REMANENCE LIMITS OF RANDOMLY ORIENTED FERROELECTRIC POLYCRYSTALS
Solution key

QUESTION

A ferroelectric ceramic consists of many randomly oriented grains. A field is applied and removed. Each grain ends with its spontaneous polarisation, of magnitude Ps, along the allowed direction closest to the field. Find the ratio of remanent to spontaneous polarisation, Pr/Ps, when the allowed directions in a grain are

(a) the two senses of one axis,
(b) the six ⟨100⟩ directions,
(c) the eight ⟨111⟩ directions.

(d) Show that these ratios are upper limits.
(e) Find the ratio when part of a tetragonal ceramic can reverse its polarisation but cannot change its polar axis.
(f) Apply the results to a model film of tetragonal PZT 40/60.

PREMISES AND CONVENTIONS

1. The unit vector e gives the direction of the applied field. Pr is the component along e of the volume-averaged polarisation after the field has been removed.

2. All grain orientations are equally likely, and grain volume is uncorrelated with orientation. The grains are so many that the volume average equals the average over orientations.

3. The allowed polarisations of a grain are Ps dᵢ, with unit vectors dᵢ fixed in the grain. In (b) and (c) the angles between the dᵢ are those of a cubic lattice.

4. The field selects the dᵢ that makes the smallest angle with e. The grain keeps this polarisation when the field is removed. Interactions between grains are left out.

REDUCTION TO AN AVERAGE OVER THE SPHERE

The cosine decreases from angle 0 to angle π, so the smallest angle belongs to the largest dᵢ·e. One grain therefore contributes Ps m(e) to the remanence, where

m(e) = maxᵢ (dᵢ·e).

Describe e in the axes of the grain: e = (x, y, z), with x² + y² + z² = 1. Since all grain orientations are equally likely, e is uniformly distributed over the unit sphere when seen from the grains. Hence

r ≡ Pr/Ps = (1/4π) ∫ m(e) dΩ.     (1)

Polar coordinates are used below:

x = sin θ cos φ, y = sin θ sin φ, z = cos θ, dΩ = sin θ dθ dφ.

(a) ONE UNIAXIAL AXIS

Put the axis along z. The allowed directions are (0, 0, 1) and (0, 0, −1), so m is the larger of z and −z, which is |z|. The integral over φ gives 2π, and (1) becomes

r₁ = (1/2) ∫₀^π |cos θ| sin θ dθ.

The two hemispheres contribute equally, and ∫ cos θ sin θ dθ from 0 to π/2 is 1/2. Therefore

r₁ = (1/2)(1/2 + 1/2) = 1/2.     (2)

(b) SIX ⟨100⟩ VARIANTS

The products dᵢ·e are ±x, ±y and ±z, so

m = max(|x|, |y|, |z|).

Step 1: symmetry. The sphere divides into six congruent regions, one around each ⟨100⟩ direction. Their boundaries have zero area. In the region around +z, m = z, and the region is defined by z > |x| and z > |y|.

The reflections x → −x and y → −y and the exchange of x and y leave this region and the integrand unchanged. They divide the region into eight equal parts. One part has 0 < φ < π/4. The whole integral is thus 6 × 8 = 48 times the integral over this part.

Step 2: the limit of θ. For 0 < φ < π/4, x > y > 0, so z > x is the stronger condition. It reads

cos θ > sin θ cos φ, or tan θ < 1/cos φ.

The upper limit θₘ therefore satisfies tan θₘ = 1/cos φ. With sin²θ = tan²θ/(1 + tan²θ),

sin²θₘ = (1/cos²φ)/(1 + 1/cos²φ) = 1/(1 + cos²φ).     (3)

Step 3: the integral over θ. With m = cos θ,

∫₀^θₘ cos θ sin θ dθ = (1/2) sin²θₘ = 1/[2(1 + cos²φ)].

Insert this in (1) with the factor 48/(4π) = 12/π:

r₆ = (6/π) ∫₀^(π/4) dφ/(1 + cos²φ).     (4)

Step 4: the integral over φ. Substitute t = tan φ. Then dφ = dt/(1 + t²) and cos²φ = 1/(1 + t²), so

1 + cos²φ = (2 + t²)/(1 + t²).

The factors 1 + t² cancel, and the limits become 0 and 1:

∫₀^(π/4) dφ/(1 + cos²φ) = ∫₀¹ dt/(2 + t²) = (1/√2) arctan(1/√2).

Since 6/√2 = 3√2, equation (4) gives

r₆ = (3√2/π) arctan(1/√2) = 0.831.     (5)

(c) EIGHT ⟨111⟩ VARIANTS

The allowed directions are (±1, ±1, ±1)/√3 with all eight combinations of signs. Their products with e are

dᵢ·e = (±x ± y ± z)/√3.

The three signs can be chosen independently. The sum is largest when each sign makes its own term non-negative, so

m = (|x| + |y| + |z|)/√3.

By (2), the spherical average of |z| is 1/2. Rotational symmetry gives the same average for |x| and |y|. Averages add, hence

r₈ = (1/√3)(1/2 + 1/2 + 1/2) = √3/2 = 0.866.     (6)

The three results are in the order r₁ < r₆ < r₈.

How does the contribution of a single grain depend on the direction of the field in its axes? The plot shows m(e) for the three sets of allowed directions as e turns from [001] through [111] to [110], with φ fixed at π/4. At [111] the curve for eight variants reaches its maximum of 1 and the curve for six variants has its minimum, while the curve for one axis falls steadily to 0 at [110].

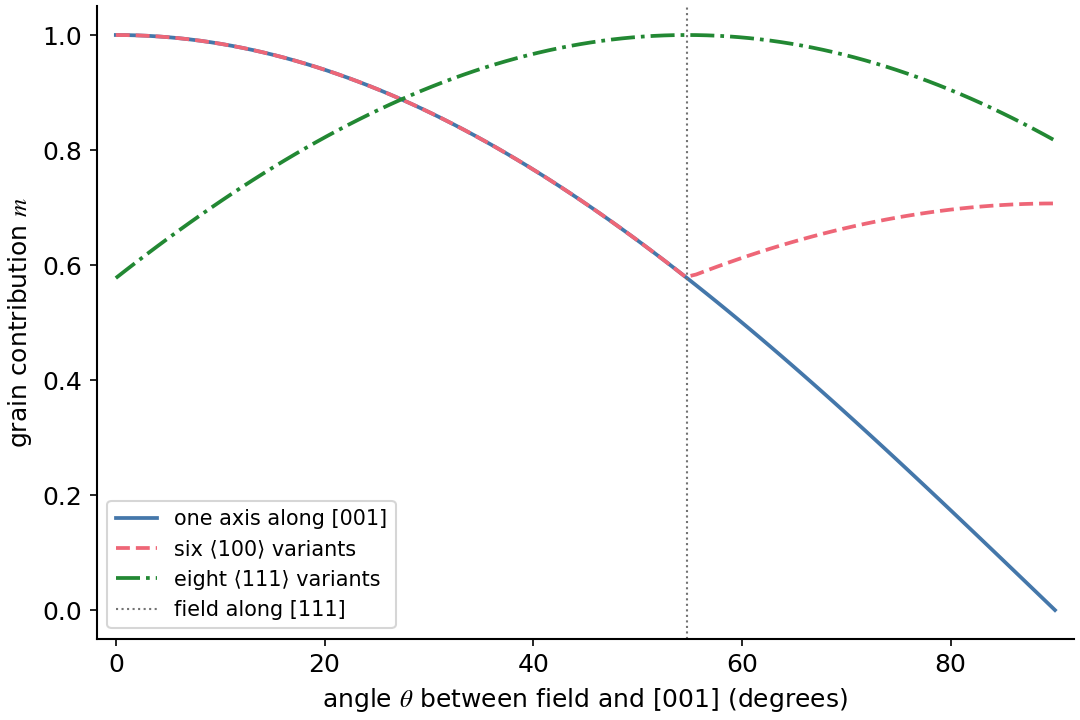

(d) WHY THESE VALUES ARE UPPER LIMITS

Let a grain contain domains of several variants, with volume fractions wᵢ ≥ 0 and Σ wᵢ = 1. Its polarisation component along the field, divided by Ps, is Σ wᵢ (dᵢ·e). Each dᵢ·e is at most m(e), so

Σ wᵢ (dᵢ·e) ≤ m(e) Σ wᵢ = m(e).

Averaging over all grains preserves the inequality. For the given set of directions and the given Ps, no distribution of domains yields a remanence above r Ps. The selection in premise 4 attains this value.

(e) TETRAGONAL CERAMIC WITH PARTLY FIXED AXES

Premise 4 is now changed for part of the material. Let a volume fraction f, uncorrelated with grain orientation, select freely among all six ⟨100⟩ directions. In the remaining fraction 1 − f, each grain has one fixed polar axis, chosen without regard to the field, and the field selects the sense along it.

The free fraction contributes f r₆. In the other fraction the fixed axes are randomly oriented relative to e, so the average in (a) applies and the contribution is (1 − f)/2. The sum is

Pr/Ps = f r₆ + (1 − f)/2 = 1/2 + f (r₆ − 1/2).     (7)

Solving for f gives

f = (Pr/Ps − 1/2)/(r₆ − 1/2).     (8)

The ratio rises linearly from 1/2 at f = 0 to r₆ at f = 1. The difference r₆ − 1/2 = 0.331 is the largest gain in Pr/Ps that free choice of the axis can add to reversal along fixed axes.

(f) NUMERICAL ILLUSTRATION: MODEL FILM OF TETRAGONAL PZT 40/60

PZT is lead zirconate titanate, and the two numbers are the percentages of Zr and Ti on the sites they share. The model film is tetragonal with random grain orientation, and its polar directions are the six ⟨100⟩ directions of premise 3. Its spontaneous polarisation is an assumed parameter, Ps = 0.6 C/m².

If every grain selects the closest of the six directions, (5) gives

Pr = r₆ Ps = 0.499 C/m².

If every grain keeps a fixed random axis and selects the sense alone, (2) gives

Pr = Ps/2 = 0.300 C/m².

Now let the exercise prescribe a remanence of 0.4 C/m² for the model film. The ratio is Pr/Ps = 0.667, which lies between the two limits. Equation (8) then gives

f = (0.667 − 1/2)/(0.831 − 1/2) = 0.503.

In this model film, a volume fraction of 0.503 selects freely among the six directions, and the remaining 0.497 reverses along fixed axes.